\section*{Even--odd cellular matching and the $\tan^2$ band equation}

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item[(i)] One electron of mass $m$, with no spin-dependent terms, obeys
\begin{equation}
-\frac{\hbar^2}{2m}\nabla^2\psi+V(\mathbf r)\,\psi=E\,\psi .
\label{eq:schr}
\end{equation}
The potential $V$ is local, real, bounded and piecewise continuous. Solutions have continuous $\psi$ and $\nabla\psi$.
\item[(ii)] $V(\mathbf r+\mathbf T)=V(\mathbf r)$ for every vector $\mathbf T$ of a Bravais lattice.
\item[(iii)] The origin is a lattice point and a centre of inversion: $V(-\mathbf r)=V(\mathbf r)$.
\item[(iv)] States are labelled by a real wave vector $\mathbf k$ according to Bloch's theorem, with the sign convention
\begin{equation}
\psi(\mathbf r+\mathbf T)=e^{i\mathbf k\cdot\mathbf T}\,\psi(\mathbf r).
\label{eq:bloch}
\end{equation}
\end{enumerate}

The cell is the Wigner--Seitz cell: the set of points at least as close to the origin as to any other lattice point. It is a convex polyhedron, symmetric under inversion. Each face $F_{\mathbf T}$ lies in the plane that bisects a lattice vector $\mathbf T$ at right angles. For that face define
\begin{equation}
\mathbf n=\frac{\mathbf T}{|\mathbf T|},\qquad
\partial_n=\mathbf n\cdot\nabla,\qquad
\theta=\tfrac12\,\mathbf k\cdot\mathbf T .
\label{eq:defs}
\end{equation}
The same vector $\mathbf n$ is used on both faces of a pair. It points out of the cell on $F_{\mathbf T}$ and into the cell on $F_{-\mathbf T}$.

\subsection*{2. Reduction to one cell}

Translation by $-\mathbf T$ carries $F_{\mathbf T}$ onto $F_{-\mathbf T}$. Equation \eqref{eq:bloch} and its normal derivative therefore give, for every $\mathbf r$ on $F_{\mathbf T}$,
\begin{equation}
\psi(\mathbf r)=e^{2i\theta}\,\psi(\mathbf r-\mathbf T),\qquad
\partial_n\psi(\mathbf r)=e^{2i\theta}\,\partial_n\psi(\mathbf r-\mathbf T).
\label{eq:faces}
\end{equation}

Conversely, take a solution of \eqref{eq:schr} inside the cell that obeys \eqref{eq:faces} on all pairs of faces. Copy it into the other cells by \eqref{eq:bloch}. By (ii) each copy solves \eqref{eq:schr}. By \eqref{eq:faces} neighbouring copies join with continuous value and normal derivative; the tangential derivatives agree because the values agree along the face. The crystal problem is thus equivalent to the one-cell problem with boundary conditions \eqref{eq:faces}.

Inversion followed by translation through $\mathbf T$ is the map $\mathbf r\mapsto\mathbf T-\mathbf r$. It sends $F_{\mathbf T}$ onto itself. The face is convex, so it contains the midpoint $\mathbf T/2$ of $\mathbf r$ and $\mathbf T-\mathbf r$. This point is the fixed point of the map and is called the face centre.

\subsection*{3. Even and odd parts}

Combine complex conjugation with inversion:
\begin{equation}
(K\psi)(\mathbf r)=\psi^*(-\mathbf r).
\end{equation}
Since $V$ is real and even, $K\psi$ solves \eqref{eq:schr} at the same energy as $\psi$. It also has the same wave vector:
\begin{equation}
(K\psi)(\mathbf r+\mathbf T)
=\left[e^{-i\mathbf k\cdot\mathbf T}\psi(-\mathbf r)\right]^*
=e^{i\mathbf k\cdot\mathbf T}(K\psi)(\mathbf r).
\end{equation}
$K$ is antilinear and $K^2=1$. Hence the two functions
\begin{equation}
\psi_1=\frac{\psi+K\psi}{2},\qquad
\psi_2=\frac{\psi-K\psi}{2i}
\end{equation}
satisfy $K\psi_j=\psi_j$, and $\psi=\psi_1+i\psi_2$. The states at given $E$ and $\mathbf k$, degenerate or not, are therefore spanned by $K$-invariant ones. No energy is lost by imposing
\begin{equation}
\psi(-\mathbf r)=\psi^*(\mathbf r).
\label{eq:Kinv}
\end{equation}

Write $\psi=g+iu$ with $g$ and $u$ real. The real and imaginary parts of \eqref{eq:Kinv} read
\begin{equation}
g(-\mathbf r)=g(\mathbf r),\qquad u(-\mathbf r)=-u(\mathbf r).
\label{eq:parity}
\end{equation}
So $g$ is even and $u$ is odd about the cell centre. Equation \eqref{eq:schr} has real coefficients, so $g$ and $u$ solve it separately, at the same $E$. The boundary conditions couple them.

\subsection*{4. Matching at the face centres}

Differentiating \eqref{eq:Kinv} gives $(\nabla\psi)(-\mathbf r)=-\nabla\psi^*(\mathbf r)$. Use this and \eqref{eq:Kinv} on the right-hand sides of \eqref{eq:faces}:
\begin{equation}
\psi(\mathbf r)=e^{2i\theta}\,\psi^*(\mathbf T-\mathbf r),\qquad
\partial_n\psi(\mathbf r)=-e^{2i\theta}\,(\partial_n\psi^*)(\mathbf T-\mathbf r).
\label{eq:oneface}
\end{equation}
Both arguments now lie on $F_{\mathbf T}$, and at the face centre they coincide. With all functions evaluated at $\mathbf T/2$,
\begin{equation}
g+iu=e^{2i\theta}(g-iu),\qquad
\partial_n g+i\,\partial_n u=e^{2i\theta}(-\partial_n g+i\,\partial_n u).
\label{eq:centre}
\end{equation}
Multiply each equation by $e^{-i\theta}$ and collect the terms on one side:
\begin{align}
e^{-i\theta}(g+iu)-e^{i\theta}(g-iu)
&=2i\,(u\cos\theta-g\sin\theta)=0,\\
e^{-i\theta}(\partial_n g+i\,\partial_n u)+e^{i\theta}(\partial_n g-i\,\partial_n u)
&=2\,(\partial_n g\,\cos\theta+\partial_n u\,\sin\theta)=0 .
\end{align}
Each complex condition has become one real condition:
\begin{equation}
g\sin\theta-u\cos\theta=0,\qquad
\partial_n g\,\cos\theta+\partial_n u\,\sin\theta=0 .
\label{eq:match}
\end{equation}
For $\cos\theta\neq0$ these are the even--odd matching conditions
\begin{equation}
\boxed{\;u=g\,\tan\frac{\mathbf k\cdot\mathbf T}{2},\qquad
\partial_n g=-\tan\frac{\mathbf k\cdot\mathbf T}{2}\;\partial_n u
\quad\text{at }\mathbf r=\frac{\mathbf T}{2}.\;}
\label{eq:tanmatch}
\end{equation}
For $\cos\theta=0$, \eqref{eq:match} gives $g=0$ and $\partial_n u=0$ instead.

Replacing $\mathbf T$ by $-\mathbf T$ reverses $\mathbf n$ and $\theta$. By \eqref{eq:parity} it changes the signs of $u$ and $\partial_n u$ and leaves $g$ and $\partial_n g$ unchanged. This reproduces \eqref{eq:match}: a pair of opposite faces supplies two real conditions.

In three dimensions \eqref{eq:match} is a necessary condition, obtained from \eqref{eq:oneface} at one point of each face. The one-cell problem requires \eqref{eq:oneface} at the other points as well. In one dimension a face is a single point, so \eqref{eq:match} is the whole boundary condition and is also sufficient.

\subsection*{5. One dimension: the band equation}

The cell is $-a/2\le x\le a/2$, with $T=a$ and $\theta=ka/2$. Conjugation takes a state at $k$ into one at $-k$ with the same energy, and \eqref{eq:bloch} is periodic in $k$ with period $2\pi/a$. It suffices to take $0\le k\le\pi/a$. Put
\begin{equation}
\lambda=\frac{2mE}{\hbar^2},\qquad v(x)=\frac{2mV(x)}{\hbar^2},\qquad
y''=(v-\lambda)\,y ,
\label{eq:ode}
\end{equation}
where the last equation is \eqref{eq:schr} and a prime is $d/dx$.

Define two real solutions $G(x)$ and $U(x)$ by their values at the cell centre:
\begin{equation}
G(0)=1,\quad G'(0)=0;\qquad U(0)=0,\quad U'(0)=1 .
\label{eq:init}
\end{equation}
They depend on $E$ and not on $k$. Because $v$ is even, $G(-x)$ and $-U(-x)$ solve \eqref{eq:ode} with the same initial values as $G(x)$ and $U(x)$. By uniqueness of the initial-value problem, $G$ is even and $U$ is odd. An even solution has zero slope at the origin and an odd one has zero value, so
\begin{equation}
g(x)=A\,G(x),\qquad u(x)=B\,U(x),
\end{equation}
with real constants $A$ and $B$.

The Wronskian is constant, since $(GU'-G'U)'=GU''-G''U=0$. Its value follows from \eqref{eq:init}:
\begin{equation}
GU'-G'U=1 .
\label{eq:wronski}
\end{equation}

From here on, $G$, $G'$, $U$, $U'$ without an argument mean the four boundary values at $x=a/2$. The conditions \eqref{eq:match} become
\begin{equation}
\begin{pmatrix} G\sin\theta & -U\cos\theta\\ G'\cos\theta & U'\sin\theta\end{pmatrix}
\begin{pmatrix}A\\ B\end{pmatrix}=0 .
\label{eq:system}
\end{equation}
A nonzero solution exists if and only if the determinant vanishes:
\begin{equation}
GU'\sin^2\theta+G'U\cos^2\theta=0 .
\label{eq:det}
\end{equation}
Eliminate first $GU'$ and then $G'U$ with \eqref{eq:wronski}:
\begin{equation}
\sin^2\frac{ka}{2}=-G'U,\qquad \cos^2\frac{ka}{2}=GU' .
\label{eq:sincos}
\end{equation}
Either of these is equivalent to \eqref{eq:det}.

For $0<k<\pi/a$ both left-hand sides are positive, so none of the four boundary values vanishes. The first row of \eqref{eq:system} then fixes the state,
\begin{equation}
\frac{B}{A}=\frac{G}{U}\tan\frac{ka}{2},
\label{eq:BA}
\end{equation}
and $A$ and $B$ are both nonzero. They cancel from logarithmic derivatives: $g'/g=G'/G$ and $u'/u=U'/U$. Dividing the two equations \eqref{eq:sincos} gives the band equation
\begin{equation}
\boxed{\;\tan^2\frac{ka}{2}=-\frac{G'U}{GU'}=-\left.\frac{g'/g}{u'/u}\right|_{x=a/2}.\;}
\label{eq:band}
\end{equation}
No expansion was truncated and no boundary point was omitted. Under (i)--(iv), equation \eqref{eq:band} is exact in one dimension for $0<k<\pi/a$; the form \eqref{eq:det} includes the two end points. The left side depends on $k$ alone. The right side depends on $E$ alone and requires two integrations of \eqref{eq:ode} over half a cell.

\subsection*{6. Bands and band edges}

Subtract the two equations \eqref{eq:sincos}:
\begin{equation}
\cos ka=D(\lambda),\qquad D=GU'+G'U=2GU'-1=1+2G'U .
\label{eq:D}
\end{equation}
Multiplying $D+1=2GU'$ by $D-1=2G'U$ gives
\begin{equation}
D^2-1=4\,GG'UU' .
\label{eq:prod}
\end{equation}
An energy is allowed when $|D|\le1$, which leaves three cases.
\begin{itemize}
\item $GG'UU'<0$: the two logarithmic derivatives have opposite signs, and \eqref{eq:band} gives one $k$ with $0<k<\pi/a$.
\item $GG'UU'>0$: they have the same sign, no real $k$ exists, and the energy is forbidden.
\item $GG'UU'=0$: the energy is allowed, with $k=0$ or $k=\pi/a$.
\end{itemize}
A band is defined as a maximal open energy interval of the first kind together with its end points, the band edges. To identify the edges with the third case we need the slope of $D$.

\paragraph{Energy derivatives.}
The initial values \eqref{eq:init} do not depend on $\lambda$, and \eqref{eq:ode} is linear in $\lambda$. By the theorem on parameter dependence of linear differential equations, $G(x)$ and $U(x)$ are analytic in $\lambda$. Write a dot for $\partial/\partial\lambda$. For $y$ equal to either solution,
\begin{equation}
\dot y''=(v-\lambda)\,\dot y-y,\qquad \dot y(0)=\dot y'(0)=0 .
\end{equation}
For any solution $f$ of \eqref{eq:ode} it follows that $(f'\dot y-f\dot y')'=fy$. Define
\begin{equation}
I_g=\int_0^{a/2}G(x)^2\,dx,\quad
I_u=\int_0^{a/2}U(x)^2\,dx,\quad
J=\int_0^{a/2}G(x)U(x)\,dx ,
\label{eq:ints}
\end{equation}
where $I_g$ and $I_u$ are positive. Integrate over the half cell for the four choices of $f$ and $y$:
\begin{equation}
\begin{aligned}
G'\dot G-G\dot G'&=I_g, &\qquad U'\dot G-U\dot G'&=J,\\
G'\dot U-G\dot U'&=J, &\qquad U'\dot U-U\dot U'&=I_u .
\end{aligned}
\end{equation}
Each line is a pair of linear equations whose determinant is fixed by \eqref{eq:wronski}. The solutions are
\begin{equation}
\begin{aligned}
\dot G&=GJ-UI_g, &\qquad \dot G'&=G'J-U'I_g,\\
\dot U&=GI_u-UJ, &\qquad \dot U'&=G'I_u-U'J .
\end{aligned}
\label{eq:dots}
\end{equation}
Insert them into $\dot D=2(\dot GU'+G\dot U')$. The terms in $J$ cancel:
\begin{equation}
\dot D=2\,(GG'\,I_u-UU'\,I_g).
\label{eq:Ddot}
\end{equation}

\paragraph{Inside a band.}
Here $GG'$ and $UU'$ have opposite signs, so the two terms of \eqref{eq:Ddot} have the same sign and $\dot D\neq0$. Hence $D$ is strictly monotonic, and $E(k)$ has no extremum in $0<k<\pi/a$.

Every band is bounded. If $\lambda$ lies at or below the infimum of $v$, \eqref{eq:ode} and \eqref{eq:init} give $G\ge1$, $G'\ge0$, $U>0$, $U'\ge1$, so the first case does not occur there. The zeros of $U$ are the eigenvalues of \eqref{eq:ode} on $[0,a/2]$ with $y=0$ at both ends, and by the Sturm--Liouville theorem they extend to $+\infty$. Each band thus has two finite edges. At each, $GG'UU'=0$ by continuity, so $D=\pm1$. Since $D$ is monotonic, one edge has $k=0$ and the other $k=\pi/a$.

\paragraph{One boundary value vanishes.}
At $\theta=0$ the system \eqref{eq:system} reads $BU=0$, $AG'=0$. At $\theta=\pi/2$ it reads $AG=0$, $BU'=0$. With \eqref{eq:sincos} and \eqref{eq:Ddot} this gives four types of zero.

\begin{center}
\begin{tabular}{cccc}
\hline
Condition at $a/2$ & $k$ & State & $\dot D$\\
\hline
$G'=0$ & $0$ & even, $G(x)$ & $-2UU'I_g$\\
$U=0$ & $0$ & odd, $U(x)$ & $2GG'I_u$\\
$G=0$ & $\pi/a$ & even, $G(x)$ & $-2UU'I_g$\\
$U'=0$ & $\pi/a$ & odd, $U(x)$ & $2GG'I_u$\\
\hline
\end{tabular}
\end{center}

The other three boundary values are nonzero, so $\dot D\neq0$ and $D$ crosses $\pm1$. A band lies on one side and forbidden energies on the other. Call this a simple edge.

\paragraph{Two boundary values vanish.}
By \eqref{eq:wronski} the products $GU'$ and $G'U$ cannot both be zero. The possible pairs are $G'=U=0$ and $G=U'=0$. Let $\delta$ be the change of $\lambda$ from such a point. For the first pair $GU'=1$, and \eqref{eq:dots} gives $\dot G'=-U'I_g$ and $\dot U=GI_u$. For the second pair $G'U=-1$, and \eqref{eq:dots} gives $\dot G=-UI_g$ and $\dot U'=G'I_u$. Then \eqref{eq:sincos} yields, respectively,
\begin{equation}
\sin^2\frac{ka}{2}=I_gI_u\,\delta^2+O(\delta^3),\qquad
\cos^2\frac{ka}{2}=I_gI_u\,\delta^2+O(\delta^3).
\end{equation}
A real $k$ exists for small $\delta$ of either sign. Two bands touch, and the even and odd states at their common edge are degenerate.

Together these cases prove the edge criterion:
\begin{equation}
\boxed{\;E\text{ is a band edge}\iff G=0,\ \ G'=0,\ \ U=0\ \text{ or }\ U'=0\ \text{ at }x=a/2 .\;}
\label{eq:edges}
\end{equation}
The criterion refers to the normalised solutions \eqref{eq:init}, because at a simple edge one of the two parts $g=AG(x)$, $u=BU(x)$ of the state vanishes identically.

\paragraph{Mass at a simple edge.}
Let the edge lie at $(k_0,E_0)$ and put $\sigma=\cos k_0a=\pm1$. Define $m^*$ by $E-E_0=\hbar^2(k-k_0)^2/2m^*$ to second order in $k-k_0$. To that order \eqref{eq:D} reads $\dot D\,\delta=-\sigma a^2(k-k_0)^2/2$, with $\delta=2m(E-E_0)/\hbar^2$. Therefore
\begin{equation}
\frac{m^*}{m}=-\frac{2\sigma\dot D}{a^2}
=\frac{4\sigma}{a^2}\,(UU'\,I_g-GG'\,I_u).
\label{eq:mass}
\end{equation}

\subsection*{7. Kronig--Penney square wells}

Centre a well of width $w$ in the cell and measure energies from its floor. With $c=w/2$ and $d=(a-w)/2$,
\begin{equation}
V(x)=\begin{cases}0, & |x|<c,\\ V_0, & c<|x|\le a/2,\end{cases}
\qquad V_0>0 .
\end{equation}
Premises (i)--(iii) hold. Take $0<E<V_0$ and define
\begin{equation}
v_0=\frac{2mV_0}{\hbar^2},\qquad q=\sqrt{\lambda},\qquad \kappa=\sqrt{v_0-\lambda}.
\end{equation}
In the well, \eqref{eq:init} gives $G(x)=\cos qx$ and $U(x)=q^{-1}\sin qx$. In the barrier $c\le x\le a/2$, continuity of value and slope at $x=c$ gives for either solution
\begin{equation}
y(x)=y(c)\cosh\kappa(x-c)+\frac{y'(c)}{\kappa}\sinh\kappa(x-c).
\end{equation}
At $x=a/2=c+d$,
\begin{equation}
\begin{aligned}
G&=\cos qc\,\cosh\kappa d-\frac{q}{\kappa}\sin qc\,\sinh\kappa d,\\
G'&=\kappa\cos qc\,\sinh\kappa d-q\sin qc\,\cosh\kappa d,\\
U&=\frac1q\sin qc\,\cosh\kappa d+\frac1\kappa\cos qc\,\sinh\kappa d,\\
U'&=\frac{\kappa}{q}\sin qc\,\sinh\kappa d+\cos qc\,\cosh\kappa d .
\end{aligned}
\label{eq:KPvalues}
\end{equation}
Form $D=GU'+G'U$. The terms without $\kappa/q$ or $q/\kappa$ sum to $(\cos^2qc-\sin^2qc)(\cosh^2\kappa d+\sinh^2\kappa d)$. The rest sum to $2(\kappa/q-q/\kappa)\sin qc\cos qc\,\sinh\kappa d\cosh\kappa d$. The double-angle formulas turn \eqref{eq:D} into the Kronig--Penney relation
\begin{equation}
\cos ka=\cos qw\,\cosh 2\kappa d+\frac{\kappa^2-q^2}{2q\kappa}\,\sin qw\,\sinh 2\kappa d .
\label{eq:KP}
\end{equation}
Setting each line of \eqref{eq:KPvalues} to zero gives four separate edge equations:
\begin{equation}
\begin{aligned}
G'=0:&\quad q\tan qc=\kappa\tanh\kappa d, &\qquad
G=0:&\quad q\tan qc=\kappa\coth\kappa d,\\
U'=0:&\quad -q\cot qc=\kappa\tanh\kappa d, &\qquad
U=0:&\quad -q\cot qc=\kappa\coth\kappa d .
\end{aligned}
\label{eq:KPedges}
\end{equation}
The division by $\cos qc$ or $\sin qc$ loses no root, since none of the four values \eqref{eq:KPvalues} vanishes where one of these factors does.

\subsection*{8. Numerical illustration}

Take wells of width $w=3$~\AA\ and period $a=5$~\AA, so that $c=1.5$~\AA\ and $d=1.0$~\AA. Let $m$ be the free-electron mass, and assume a well depth $V_0=10$~eV. The numbers below belong to this model.

\paragraph{Counting the edges below $V_0$.}
For $E\le0$ all four boundary values are positive, because $v-\lambda$ is non-negative in the well and positive in the barrier. These energies are forbidden. For $0<E<V_0$, $qc$ runs from $0$ to $c\sqrt{v_0}=2.43$, which lies between $\pi/2$ and $\pi$.

The right-hand sides of \eqref{eq:KPedges} are positive and decrease as $q$ grows. As $\kappa\to0$ they tend to $0$ (for $\tanh$) and $1/d$ (for $\coth$). The function $q\tan qc$ rises from $0$ to $\infty$ for $qc<\pi/2$ and is negative beyond. Each even condition therefore has one root. The function $-q\cot qc$ is negative for $qc<\pi/2$ and then rises from $0$ to $1.88/d$, which exceeds $1/d$. Each odd condition therefore has one root, above both even roots.

Since $\tanh\kappa d<\coth\kappa d$, the order of increasing energy is $G'=0$, $G=0$, $U'=0$, $U=0$. The four edges are distinct and hence simple, so they bound two bands. Solving \eqref{eq:KPedges} and evaluating \eqref{eq:mass} gives the following.

\begin{center}
\begin{tabular}{lccccc}
\hline
Edge & Condition & $k$ & Parity & $E$ (eV) & $m^*/m$\\
\hline
Band 1, bottom & $G'=0$ & $0$ & even & $1.939$ & $2.95$\\
Band 1, top & $G=0$ & $\pi/a$ & even & $2.169$ & $-2.37$\\
Band 2, bottom & $U'=0$ & $\pi/a$ & odd & $6.901$ & $0.537$\\
Band 2, top & $U=0$ & $0$ & odd & $8.383$ & $-0.277$\\
\hline
\end{tabular}
\end{center}

\paragraph{Interior of the bands.}
At fixed $k$, equation \eqref{eq:band} with the values \eqref{eq:KPvalues} has one root in each band.

\begin{center}
\begin{tabular}{cccc}
\hline
$ka/\pi$ & $\tan^2(ka/2)$ & Band 1, $E$ (eV) & Band 2, $E$ (eV)\\
\hline
$1/4$ & $0.1716$ & $1.970$ & $8.090$\\
$1/2$ & $1$ & $2.048$ & $7.527$\\
$3/4$ & $5.828$ & $2.132$ & $7.071$\\
\hline
\end{tabular}
\end{center}

For band 1 at $ka=\pi/4$ the logarithmic derivatives at the cell boundary are $g'/g=-0.2337$~\AA$^{-1}$ and $u'/u=1.362$~\AA$^{-1}$. Minus their ratio is $0.1716$, equal to $\tan^2(\pi/8)$. By \eqref{eq:BA} the state in the cell is proportional to $G(x)+i(B/A)\,U(x)$ with $B/A=0.0222$~\AA$^{-1}$.

Midway between the two bands, at $E=4.54$~eV, the right side of \eqref{eq:band} is $-1.44$. It is negative, so no real $k$ exists there. Band 1 is $0.229$~eV wide and band 2 is $1.48$~eV wide. They are separated at $k=\pi/a$ by a gap of $4.73$~eV, which runs from the zero of $G$ to the zero of $U'$.

How do the four boundary values divide the energy axis into bands and gaps? The plot shows $G'd$, $G$, $U'$ and $U/d$, all dimensionless, against $E$ for $w=3$~\AA, $a=5$~\AA\ and $V_0=10$~eV; they cross zero in that order, at the band edges $1.939$, $2.169$, $6.901$ and $8.383$~eV. Each crossing reverses the sign of $GG'UU'$, so band 1 lies where one curve is negative, the gap where two are, and band 2 where three are.

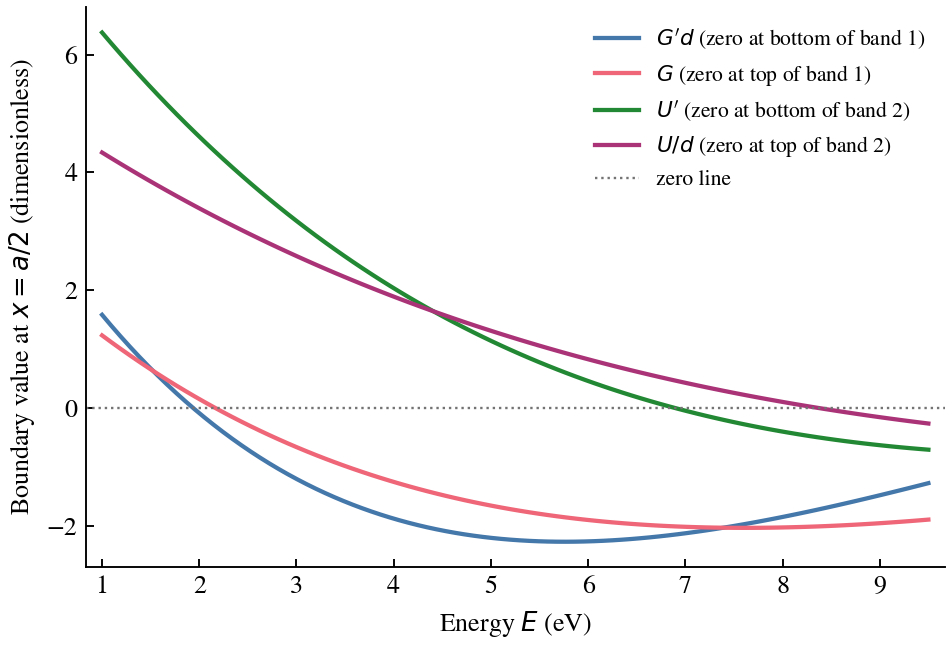

